# Three rate constants of NF₃ stripping from the outflow of a stirred reactor

## Problem

A low-power plasma source is modelled as a steady, perfectly stirred reactor of volume $V$, pressure $p$ and gas temperature $T$. It is fed with $J$ molecules of NF₃ and $rJ$ argon atoms per unit time. Fluorine is stripped in three steps:

$$\mathrm{NF_3}\xrightarrow{k_1}\mathrm{NF_2}+\mathrm F,\qquad \mathrm{NF_2}\xrightarrow{k_2}\mathrm{NF}+\mathrm F,\qquad \mathrm{NF}\xrightarrow{k_3}\mathrm N+\mathrm F .$$

The model has three premises.

- Each step is irreversible and of first order: step $i$ occurs $k_i n$ times per unit volume and time, where $n$ is the number density of its reactant. The action of the discharge is contained in the positive constants $k_i$.
- There is no other reaction. Argon is inert, and no species recombines or is lost to the walls.
- The gas is ideal and uniform, charged particles are left out of the particle count, and the outflow has the composition of the contents.

The outflows of NF₃, NF₂, NF, N and F, each divided by the feed $J$, are called $a$, $b$, $c$, $w$ and $Y$. The quantity $Y$ is the fluorine yield, the number of F atoms released per NF₃ molecule fed.

All values below are made for this exercise and rounded as data are, so the constants inferred from them belong to the model source. The settings are taken as free of error: $V$ = 500 cm³, $p$ = 200 Pa, $J$ = 4.0 × 10¹⁹ s⁻¹ and $r$ = 1. The readings have independent Gaussian errors of zero mean and known standard deviation.

| Reading | Symbol | Value | Standard error |
|---|---|---|---|
| NF₃ out per NF₃ fed | $a$ | 0.502 | 0.008 |
| NF₂ out per NF₃ fed | $b$ | 0.293 | 0.008 |
| F out per NF₃ fed | $Y$ | 0.764 | 0.015 |
| Gas temperature in K | $T$ | 600 | 20 |

**(a)** Derive the yield and the residence time of the gas.

**(b)** Find $k_1$, $k_2$ and $k_3$, and state for which readings a solution exists.

**(c)** Carry the errors of the readings through to the constants, to first order.

**(d)** Find a confidence interval for the product of $k_3$ and the residence time without linearising.

**(e)** Predict the yield and its error when both feeds are halved. Assume that $p$, $T$ and the $k_i$ keep their values.

**(f)** A further independent reading at the original feeds, also made for the exercise, gives the NF outflow as $c_{\mathrm r}$ = 0.136 with a Gaussian standard error of 0.008. Test it against the other readings and use it to improve the constants.

## Solution

### (a) Yield and residence time

Let $Q$ be the volume flow that leaves the reactor, taken at $p$ and $T$. The actual residence time is $t=V/Q$. A species of density $n$ leaves at the rate $nQ$ and is consumed by step $i$ at the rate $k_i nV=(k_it)\,nQ$. Its rate of reaction is therefore its outflow multiplied by

$$u_i=k_it .$$

In the steady state the supply of each species equals its outflow plus its consumption. After division by $J$ the balances of NF₃, NF₂, NF and N read

$$1=(1+u_1)\,a,\qquad u_1a=(1+u_2)\,b,\qquad u_2b=(1+u_3)\,c,\qquad u_3c=w. \tag{1}$$

Let $S_1=u_1a$, $S_2=u_2b$ and $S_3=u_3c$ be the numbers of times the three steps occur per NF₃ fed, and define

$$X_i=\frac{u_i}{1+u_i}=\frac{k_it}{1+k_it}.$$

The first balance gives $S_1=X_1$. The second gives $b=S_1/(1+u_2)$, so that $S_2=X_2S_1$, and the third gives $S_3=X_3S_2$ in the same way. Thus $X_i$ is the fraction of the supply to step $i$ that reacts before it can leave. Each step releases one F atom, and every released atom flows out, so

$$\boxed{Y=S_1+S_2+S_3=X_1+X_1X_2+X_1X_2X_3 .} \tag{2}$$

The other outflows are

$$a=1-S_1,\qquad b=S_1-S_2,\qquad c=S_2-S_3,\qquad w=S_3 . \tag{3}$$

They satisfy the balances of nitrogen and of fluorine,

$$a+b+c+w=1,\qquad 3a+2b+c+Y=3 . \tag{4}$$

For each NF₃ molecule fed, the outflow holds one particle that contains nitrogen, $r$ argon atoms and $Y$ fluorine atoms. The total is $M=1+r+Y$ particles. The ideal gas law gives $pQ=MJk_BT$, and hence

$$t=\frac{\theta}{M},\qquad \theta=\frac{pV}{Jk_BT}. \tag{5}$$

The residence time depends on the yield, because dissociation adds particles that must leave at the fixed pressure.

### (b) Inversion

The reading $a$ fixes $X_1=1-a$ = 0.498, which equals one half within its standard error. Since $X_2$ and $X_3$ lie between 0 and 1, equation (2) confines the yield to $X_1<Y<3X_1$. A first step that is half complete thus allows any yield between 1/2 and 3/2, and the readings $b$ and $Y$ are needed to resolve the later steps.

Equations (2) and (3) are linear in the $S_i$. Solving them in turn gives

$$S_1=1-a,\qquad S_2=1-a-b,$$

$$w=S_3=Y-2+2a+b,\qquad c=3-3a-2b-Y. \tag{6}$$

Each $u_i$ is the number of times its step occurs divided by the outflow of its reactant:

$$u_1=\frac{1-a}{a},\qquad u_2=\frac{1-a-b}{b},\qquad u_3=\frac{w}{c},\qquad k_i=\frac{u_iM}{\theta}. \tag{7}$$

Positive, finite constants give positive $a$, $b$, $c$ and $w$ by (1). Conversely, if these four are positive, then so are $S_2=c+w$ and $S_1=b+S_2$, and (7) gives one set of positive constants. A solution therefore exists, and is unique, when $a>0$, $b>0$ and

$$2(1-a)-b<Y<3(1-a)-2b . \tag{8}$$

Across this window $u_3$ rises from zero at the lower edge to infinity at the upper edge. For the given $a$ and $b$ the window runs from 0.703 to 0.908, and the reading $Y$ = 0.764 lies inside it.

The two outflows that were not read are $c$ = 0.144 and $w$ = 0.061. Equation (5) gives $\theta$ = 0.302 s, $M$ = 2.764 and $t$ = 0.109 s. The results for the three steps follow from (7).

| Step | $S_i$ | $X_i$ | $u_i$ | $k_i$ in s⁻¹ | Share $S_i/Y$ in % |
|---|---|---|---|---|---|
| 1 | 0.498 | 0.498 | 0.992 | 9.09 | 65.2 |
| 2 | 0.205 | 0.412 | 0.700 | 6.41 | 26.8 |
| 3 | 0.061 | 0.298 | 0.424 | 3.88 | 8.0 |

The time formed from the feed alone is $t_0=\theta/(1+r)$ = 0.151 s. Using it in place of $t$ would multiply all three constants by $t/t_0=(1+r)/M$ = 0.724 and leave their ratios unchanged.

### (c) Propagation of the errors

Write $\delta x$ for the error of a reading $x$ and $\sigma_x$ for its standard deviation. From (6),

$$\delta w=2\,\delta a+\delta b+\delta Y,\qquad \delta c=-3\,\delta a-2\,\delta b-\delta Y. \tag{9}$$

Logarithmic differentiation of (7) gives, to first order,

$$\delta\ln u_1=-\frac{\delta a}{a(1-a)},$$

$$\delta\ln u_2=-\frac{\delta a}{S_2}-\left(\frac1{S_2}+\frac1b\right)\delta b, \tag{10}$$

$$\delta\ln u_3=\left(\frac2w+\frac3c\right)\delta a+\left(\frac1w+\frac2c\right)\delta b+\left(\frac1w+\frac1c\right)\delta Y .$$

The last line is $\delta w/w-\delta c/c$. Its paired terms add, because an error that raises the numerator $w$ lowers the denominator $c$.

The factor $M/\theta$ is proportional to $(1+r+Y)\,T$ and is common to the three constants, so

$$\delta\ln k_i=\delta\ln u_i+\frac{\delta Y}{M}+\frac{\delta T}{T}. \tag{11}$$

Let $E_{ij}=\sigma_j\,\partial\ln k_i/\partial x_j$ be the relative change of $k_i$ caused by one standard error in the reading $x_j$. Products of errors of different readings average to zero. The relative standard errors $\varepsilon_i$ and the correlation coefficients $R_{il}$ of the constants are then

$$\varepsilon_i^2=\sum_jE_{ij}^2,\qquad R_{il}=\frac{1}{\varepsilon_i\varepsilon_l}\sum_jE_{ij}E_{lj}. \tag{12}$$

The table lists the signed $E_{ij}$ and their root sum of squares, all in percent.

| Constant | From $a$ | From $b$ | From $Y$ | From $T$ | $\varepsilon_i$ |
|---|---|---|---|---|---|
| $k_1$ | -3.2 | 0 | 0.5 | 3.3 | 4.7 |
| $k_2$ | -3.9 | -6.6 | 0.5 | 3.3 | 8.4 |
| $k_3$ | 42.9 | 24.2 | 35.5 | 3.3 | 60.8 |

**Result.** With first-order standard errors, $k_1$ = (9.1 ± 0.4) s⁻¹, $k_2$ = (6.4 ± 0.5) s⁻¹ and $k_3$ = (3.9 ± 2.4) s⁻¹. The correlations are $R_{12}$ = 0.61, $R_{13}$ = -0.38 and $R_{23}$ = -0.58.

The product $a(1-a)$ is largest at $a=1/2$. At a fixed $\sigma_a$, half conversion is therefore the point at which $u_1$ has its smallest relative error, namely $4\sigma_a$.

The relative error of $k_3$ is more than ten times that of $k_1$. Both $w$ and $c$ are obtained as differences of larger numbers, and their reciprocals multiply every error in the last line of (10). The largest single contribution comes from the NF₃ reading, which enters $w$ with weight 2 and $c$ with weight 3.

### (d) An interval for the third step

The last line of (10) gives $u_3$ a relative standard error of 60.4 %. A symmetric range of two standard errors would run from -0.09 to 0.94. It includes negative values, which the model excludes.

An interval that needs no linearisation follows from the fact that $w$ and $c$ are themselves linear in the readings. By (9) they are jointly Gaussian, with the variances and covariance

$$C_{ww}=4\sigma_a^2+\sigma_b^2+\sigma_Y^2,\qquad C_{cc}=9\sigma_a^2+4\sigma_b^2+\sigma_Y^2,$$

$$C_{wc}=-\left(6\sigma_a^2+2\sigma_b^2+\sigma_Y^2\right).$$

The standard errors of $w$ and $c$ are 0.023 and 0.033, and their correlation coefficient is -0.97.

If $u$ is the true value of $u_3$, the combination $w-uc$ formed from the readings is Gaussian with mean zero and variance $C_{ww}-2uC_{wc}+u^2C_{cc}$. The inequality

$$(w-uc)^2\le z^2\left(C_{ww}-2uC_{wc}+u^2C_{cc}\right)$$

therefore holds with probability $\operatorname{erf}(z/\sqrt2)$. The values of $u$ that satisfy it form a confidence set of that probability. Collecting powers of $u$ gives

$$A_2u^2-2A_1u+A_0\le0,$$

$$A_2=c^2-z^2C_{cc},\qquad A_1=wc-z^2C_{wc},\qquad A_0=w^2-z^2C_{ww}.$$

For $A_2>0$ the set is the interval between the roots

$$u_\pm=\frac{A_1\pm\sqrt{A_1^2-A_2A_0}}{A_2}. \tag{13}$$

Since $A_1$ is positive here, both roots are positive if $A_0>0$ as well. The interval is thus bounded and excludes zero when $c$ and $w$ each exceed $z$ of their own standard errors.

For $z=2$ the probability is 95.4 %, and both conditions are met: $A_2$ = 0.0165, $A_1$ = 0.0117 and $A_0$ = 0.00154.

**Result.** At this confidence $k_3t$ lies between 0.07 and 1.35. The interval reaches farther above the estimate 0.42 than below it. It excludes zero, so the readings show that the third step takes place. It also contains the estimates of $u_1$ and $u_2$, so they do not single out the third step as the slowest.

The trial value $u$ of $k_3t$ is varied in the figure at the fixed readings $a$ = 0.502, $b$ = 0.293 and $Y$ = 0.764, and the curves show $|w-uc|$ and its first-order counterpart $|u-u_3|$, each divided by its standard error. The first-order curve is symmetric about $u_3$ = 0.42 and meets the level $z=2$ at -0.09 and 0.94. The curve found without linearising is steeper below the estimate and flatter above it, which moves both limits upwards, to $u_-$ = 0.07 and $u_+$ = 1.35.

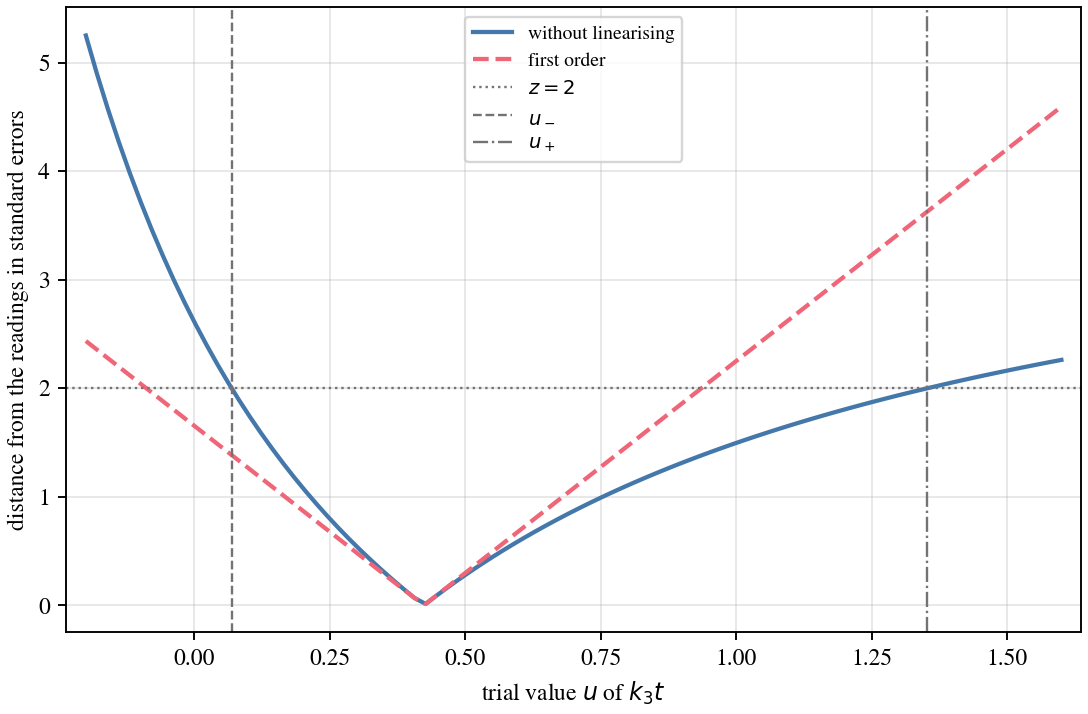

### (e) Prediction at halved feeds

Primes mark the new state. Halving both feeds keeps $r$ and doubles $\theta$. Put $\rho=t'/t$. With unchanged constants, $u_i'=\rho u_i$, and (2) and (5) become

$$X_i'=\frac{\rho u_i}{1+\rho u_i},\qquad Y'=X_1'+X_1'X_2'+X_1'X_2'X_3',$$

$$\rho M'=2M,\qquad M'=1+r+Y'. \tag{14}$$

Each $X_i'$ increases with $\rho$, so $\rho M'$ increases strictly. It equals $M$ at $\rho=1$ and exceeds $2M$ at $\rho=2$. Equation (14) therefore has one root, and the residence time grows by a factor between 1 and 2. The temperature does not appear in (14), so its error drops out of the prediction.

Numerical solution gives $\rho$ = 1.76. The conversions are $X_1'$ = 0.636, $X_2'$ = 0.552 and $X_3'$ = 0.427, and the yield is $Y'$ = 1.137.

To find the error, use $\partial\ln X_i'/\partial\ln u_i'=1-X_i'$ and the fact that $X_i'$ is a factor of each $S_j'$ with $j\ge i$. Then

$$g_i=\frac{\partial Y'}{\partial\ln u_i'}=(1-X_i')\sum_{j\ge i}S_j' .$$

The values are $g_1$ = 0.414, $g_2$ = 0.225 and $g_3$ = 0.0859, with the sum $g$ = 0.724. Variation of the yield and of (14) gives the pair

$$\delta Y'=\sum_ig_i\,\delta\ln u_i+g\,\delta\ln\rho,\qquad \delta\ln\rho=\frac{\delta Y}{M}-\frac{\delta Y'}{M'} .$$

Eliminating $\delta\ln\rho$ leaves

$$\delta Y'=\frac{\sum_ig_i\,\delta\ln u_i+g\,\delta Y/M}{1+g/M'} . \tag{15}$$

The $\delta\ln u_i$ are correlated, so (10) must be inserted and the terms of each reading collected before squaring. This gives $\delta Y'=m_a\,\delta a+m_b\,\delta b+m_Y\,\delta Y$, with $m_a$ = 1.51, $m_b$ = 0.602 and $m_Y$ = 1.84. The variance is $m_a^2\sigma_a^2+m_b^2\sigma_b^2+m_Y^2\sigma_Y^2$.

**Result.** The predicted yield is $Y'$ = 1.14 ± 0.03, a first-order relative error of 2.7 %. This is less than a tenth of the relative error of $k_3$. The third step has the smallest weight $g_i$, and its terms in $m_a$ and $m_b$ are partly cancelled by those of the earlier steps, which have the opposite sign in (10).

The yield per molecule rises, but the flow of F atoms changes from $JY$ to $JY'/2$. It falls to 74 % of its former value.

### (f) Use of the NF reading

With $c$ read directly, the four outflow readings $x_j=(a,b,c_{\mathrm r},Y)$ are subject to the fluorine balance in (4). With $h_j=(3,2,1,1)$, its residual and the variance of that residual are

$$\Delta=\sum_jh_jx_j-3,\qquad D=\sum_jh_j^2\sigma_j^2 .$$

Under the premises $\Delta$ has mean zero. The readings give $\Delta$ = -0.008 against $\sqrt D$ = 0.033, so they satisfy the balance within one standard error. The residual contains no rate constant, and so it tests the accounting of fluorine and leaves the first-order rate law untested.

The adjusted values $\hat x_j$ minimise $\sum_j(\hat x_j-x_j)^2/\sigma_j^2$ subject to $\sum_jh_j\hat x_j=3$. With a Lagrange multiplier $\lambda$, the minimum has $\hat x_j-x_j=-\lambda h_j\sigma_j^2$. The constraint then requires $\lambda=\Delta/D$, so

$$\hat x_j=x_j-h_j\sigma_j^2\,\frac{\Delta}{D}. \tag{16}$$

This gives $\hat a$ = 0.5034, $\hat b$ = 0.2939, $\hat c$ = 0.1365 and $\hat Y$ = 0.7656. The nitrogen balance gives $\hat w=1-\hat a-\hat b-\hat c$ = 0.0663. The constants follow from (7) with these values.

Let $q_j$ be the derivative of $\ln k_i$ with respect to $\hat x_j$. For $k_1$ and $k_2$ the derivatives are the coefficients in (10) and (11), taken at the adjusted values, with zero for $\hat c$. For $k_3$, written with $u_3=(1-\hat a-\hat b-\hat c)/\hat c$, they are

$$q_j=\left(-\frac1{\hat w},\ -\frac1{\hat w},\ -\frac1{\hat w}-\frac1{\hat c},\ \frac1{\hat M}\right),\qquad \hat M=1+r+\hat Y .$$

Variation of (16), with $P=\sum_jq_jh_j\sigma_j^2$, gives

$$\delta\ln k_i=\sum_j\left(q_j-\frac{P}{D}\,h_j\right)\delta x_j+\frac{\delta T}{T}.$$

In the mean square, the cross term contributes $-2P^2/D$ and the square of the second term in the bracket contributes $+P^2/D$. Hence

$$\hat\varepsilon_i^{\,2}=\sum_jq_j^2\sigma_j^2-\frac{P^2}{D}+\frac{\sigma_T^2}{T^2}. \tag{17}$$

**Result.** The constants of the model source and their first-order standard errors are as follows.

| Constant | Without the NF reading, in s⁻¹ | With the NF reading, in s⁻¹ | $\hat\varepsilon_i$ in % |
|---|---|---|---|
| $k_1$ | 9.1 ± 0.4 | 9.0 ± 0.4 | 4.2 |
| $k_2$ | 6.4 ± 0.5 | 6.3 ± 0.4 | 6.2 |
| $k_3$ | 3.9 ± 2.4 | 4.4 ± 0.7 | 16.8 |

The NF reading lowers the relative error of $k_3$ from 61 % to 17 %, which is less than a third of its former value.